\section*{Ripple and extra evaporation from a swept melt}

The beam sweeps a deep semiconductor melt at 200 Hz. I treat a model melt, so the numbers below belong to the model. My question: \emph{how does the extra evaporation respond if I change, one at a time, the sweep frequency, the flux amplitude, the conductivity or the mean surface temperature?}

\subsection*{Premises and result}

I let $z$ run into the melt and take one-dimensional conduction, with constant conductivity $k$ and volumetric heat capacity $\rho c$, and no flow. The oscillating part of the conducted surface flux is $q_1\cos\omega t$, with $\omega=2\pi f$, and its temperature response vanishes at great depth. The periodic solution is
\begin{equation}
\theta(z,t)=A\,e^{-\kappa z}\cos\!\left(\omega t-\kappa z-\frac{\pi}{4}\right),\qquad
\kappa=\sqrt{\frac{\omega\rho c}{2k}} .
\end{equation}
At the surface, $-k\,\partial\theta/\partial z=\sqrt2\,k\kappa A\cos\omega t$. Matching this to the imposed flux gives
\begin{equation}
A=\frac{q_1}{\sqrt{k\rho c\,\omega}} .
\end{equation}

For the evaporation rate I take $J(T)=C\exp[-L/(RT)]$, with constant $C$ and constant molar activation energy $L$. I expand the exponent to first order about the mean surface temperature $T_0$:
\begin{equation}
J(T_0+\theta)=J(T_0)\,e^{b\theta},\qquad b=\frac{L}{RT_0^2}.
\end{equation}
The phase lag drops out of the average over a full cycle, so with $x=bA$
\begin{equation}
\frac{\bar J}{J(T_0)}=\frac1{2\pi}\int_0^{2\pi}e^{x\cos u}\,du=I_0(x).
\end{equation}
The relative excess is therefore
\begin{equation}
\varepsilon(x)=I_0(x)-1=\sum_{m=1}^{\infty}\frac{(x/2)^{2m}}{(m!)^2},
\end{equation}
and the extra rate is $\Delta J=\varepsilon J(T_0)$.

\subsection*{Base case}

I assume $k=60$ W/(m\,K), $\rho c=2.5$ J/(cm$^3$\,K), $L=400$ kJ/mol, $T_0=1900$ K and $q_1=20$ W/mm$^2$. These give $A=46.1$ K, $x=0.614$ and $\varepsilon=9.65\%$.

\subsection*{Prediction by reasoning}

If $x$ is multiplied by $\lambda$, the $m$th term of the series is multiplied by $\lambda^{2m}$. The excess therefore grows by more than $\lambda^2$ when $\lambda>1$, and is multiplied by less than $\lambda^2$ when $0<\lambda<1$. In the first three changes I hold $T_0$ fixed, so $\Delta J$ follows $\varepsilon$.

\begin{enumerate}
\item \textbf{Frequency raised from 200 to 800 Hz.} The ripple halves. I expect the extra rate to fall to less than a quarter.

\item \textbf{Flux amplitude raised from 20 to 30 W/mm$^2$.} The ripple grows by $3/2$. I expect the extra rate to rise by more than $9/4$.

\item \textbf{Conductivity doubled.} The ripple falls by $\sqrt2$. I expect the extra rate to fall to less than half. Doubling $f$ instead would do the same, because $k$ and $\omega$ enter through their product.

\item \textbf{Mean temperature raised from 1900 to 2000 K, at fixed $q_1$.} Two effects compete. The slope $b$ falls as $T_0^{-2}$, which lowers $\varepsilon$, while $J(T_0)$ rises. At fixed $A$,
\begin{equation}
\frac{d\ln\Delta J}{d\ln T_0}=\frac{L}{RT_0}-2S,\qquad
S=\frac{d\ln\varepsilon}{d\ln x}=\frac{x I_1(x)}{I_0(x)-1}.
\end{equation}
$S$ is the mean of $2m$ weighted by the series terms. As $x$ falls, the weight moves to lower $m$, so $S$ falls during the heating. Its starting value gives $2S=4.09$, whereas $L/(RT_0)$ is still 24.1 at the end of the step. The extra rate must rise throughout, even though the relative excess falls. Since $\varepsilon$ is multiplied by less than the fourth power of the temperature ratio (old over new), the rise in $\Delta J$ stays below a factor of 2.89.
\end{enumerate}

\subsection*{Calculation}

I now evaluate $I_0$ for each change, starting from the base case each time.

\begin{center}
\begin{tabular}{lcccc}
Change & $x$ & $\varepsilon$ (\%) & $\Delta J/\Delta J_{\rm base}$ & Predicted \\
\hline
None & 0.614 & 9.65 & 1 & -- \\
Frequency & 0.307 & 2.37 & 0.246 & $<1/4$ \\
Flux amplitude & 0.921 & 22.3 & 2.32 & $>9/4$ \\
Conductivity & 0.434 & 4.77 & 0.494 & $<1/2$ \\
Mean temperature & 0.554 & 7.82 & 2.88 & $>1$, $<2.89$
\end{tabular}
\end{center}

All four signs and bounds agree with the reasoning. In the last row, $J(T_0)$ itself grows by a factor of 3.55, which outweighs the drop in $\varepsilon$.

Which of the four parameters moves the extra rate most when each is changed by the same factor? The plot shows $\Delta J/\Delta J_{\rm base}$ as one parameter at a time is scaled from its base value, with the others held at $f=200$ Hz, $q_1=20$ W/mm$^2$, $k=60$ W/(m\,K) and $T_0=1900$ K. The mean temperature gives by far the steepest curve, while the extra rate rises gently with flux amplitude and falls still more gently along the single curve shared by frequency and conductivity.

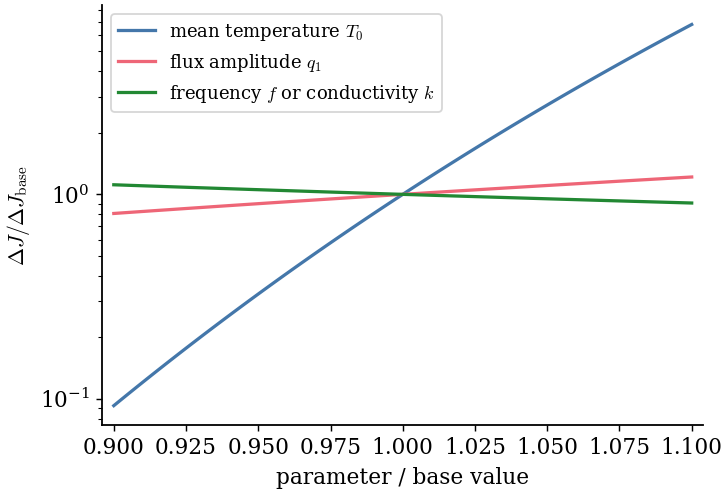

I also check the first-order exponent. Averaging the unexpanded rate law over the base-case ripple gives an excess of 8.81\%, against 9.65\% from $I_0(x)-1$. The expansion overstates the base excess, and the table carries that approximation.